\section*{Charge and centroid from two gate-voltage shifts}

\textbf{Student (wrong attempt):} My model capacitor has a TaN gate, an Al$_2$O$_3$ blocking layer, a trapping layer and a tunnel oxide. I assume an equivalent oxide thickness $T$ of 12~nm and a relative oxide permittivity of 3.9. The same trapped electrons are present in both charged readings. Gate voltages are taken relative to the substrate surface, and constant contact terms cancel in the shifts.

At fixed substrate-side field, the voltage goes from $+$12~V to $+$14.4~V. At fixed gate-side field, it goes from $-$11~V to $-$12.6~V. Both readings grew, so I write
\begin{equation}
V_s=|V_s|,\qquad V_g=+|V_g| \qquad\text{(wrong)}
\end{equation}
with magnitudes 2.40~V and 1.60~V. Then
\begin{equation}
Q=\frac{\varepsilon_{ox}(V_g-V_s)}{T},\qquad
d_g=\frac{T\,V_s}{V_s-V_g}
\end{equation}
give a charge per area of $-$0.00230~C/m$^2$ at an equivalent oxide distance of 36~nm from the gate.

\textbf{Lecturer:} That distance exceeds $T$. Your charge lies beyond the substrate interface.

\textbf{Student:} Perhaps it is spread out, and $d_g$ is just an average.

\textbf{Lecturer:} An average of positions inside the stack, weighted by charge of a single sign, stays between 0 and $T$. The faulty line is $V_g=+|V_g|$.

\textbf{Student:} But electrons oppose injection from either side. Both voltages had to grow!

\textbf{Lecturer:} Their magnitudes grew. A shift is the final voltage minus the initial one, and a negative voltage that grows in magnitude shifts downwards.

\textbf{Student:} Then show me that the formulas want signed shifts.

\textbf{Lecturer:} Measure the equivalent distance $u$ from the gate, with $du=(\varepsilon_{ox}/\varepsilon_i)\,dx$ in layer $i$. Count the displacement $D$ as positive towards the substrate. For a sheet $Q$ at $u=d_g$, Gauss's law and the voltage drop give
\begin{equation}
D_s=D_g+Q,\qquad
V=\frac{D_g d_g+D_s(T-d_g)}{\varepsilon_{ox}} .
\end{equation}
Without the charge, $V=DT/\varepsilon_{ox}$. Subtract this, first with $D=D_s$ held fixed, then with $D=D_g$ held fixed:
\begin{equation}
V_s=-\frac{Q\,d_g}{\varepsilon_{ox}},\qquad
V_g=\frac{Q\,(T-d_g)}{\varepsilon_{ox}} .
\end{equation}
For $0<d_g<T$ the signs are opposite. The difference $V_g-V_s=QT/\varepsilon_{ox}$ gives $Q$, and inserting $Q$ into $V_s$ gives $d_g$:
\begin{equation}
Q=\frac{\varepsilon_{ox}(V_g-V_s)}{T},\qquad
d_g=\frac{T\,V_s}{V_s-V_g} .
\end{equation}

\textbf{Student:} So my formulas were right. And for spread charge?

\textbf{Lecturer:} Sum the sheets: $Q$ becomes the total charge per area and $d_g$ its charge-weighted mean distance. Now enter $V_g$ as $-$1.60~V.

\textbf{Student:} The charge is $-$0.0115~C/m$^2$, and its centroid is 7.20~nm from the gate, inside the stack.

The equivalent distance $d_g$ from the gate is plotted against the signed shift $V_g$, with $V_s$ held at 2.40 V and $T$ at 12 nm. It stays below $T$ for negative $V_g$, reaches the substrate interface at $V_g=0$ and lies beyond it for positive $V_g$. My two entries for $V_g$, equal in magnitude but opposite in sign, fall on either side of that limit.

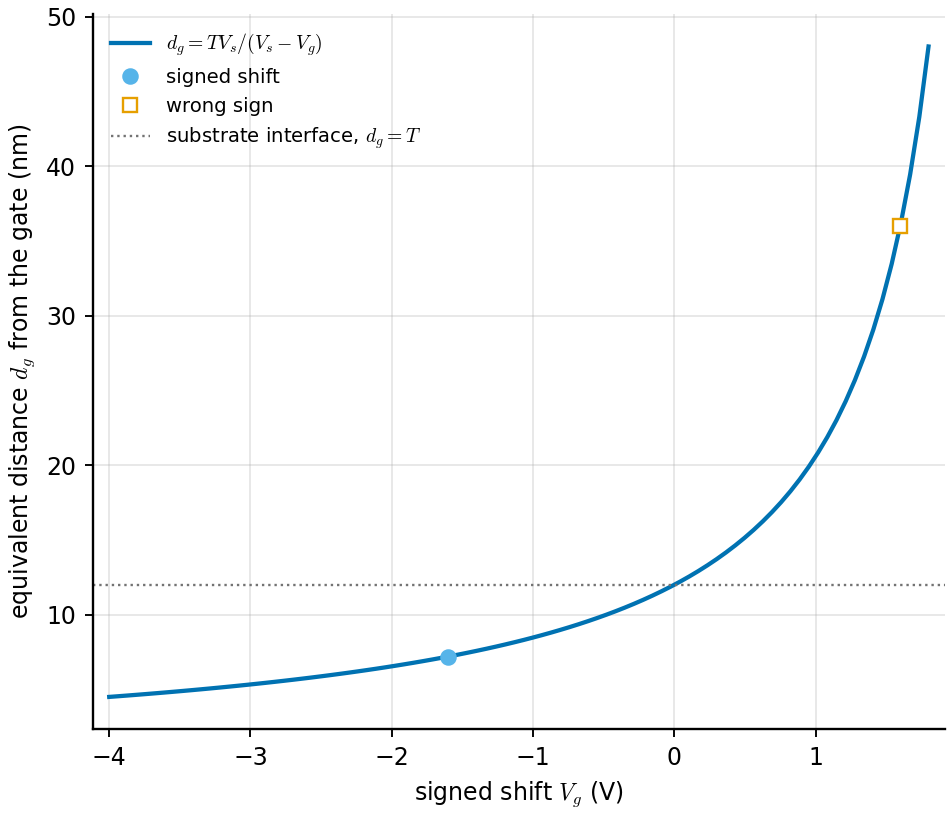

\textbf{Lecturer:} And the size of your error?
\begin{equation}
\frac{Q_{\text{wrong}}}{Q}=\frac{d_g}{d_{g,\text{wrong}}}
=\frac{|V_s|-|V_g|}{|V_s|+|V_g|} .
\end{equation}

\textbf{Student:} My charge was too small in magnitude by a factor of 5.0, and my distance too large by the same factor.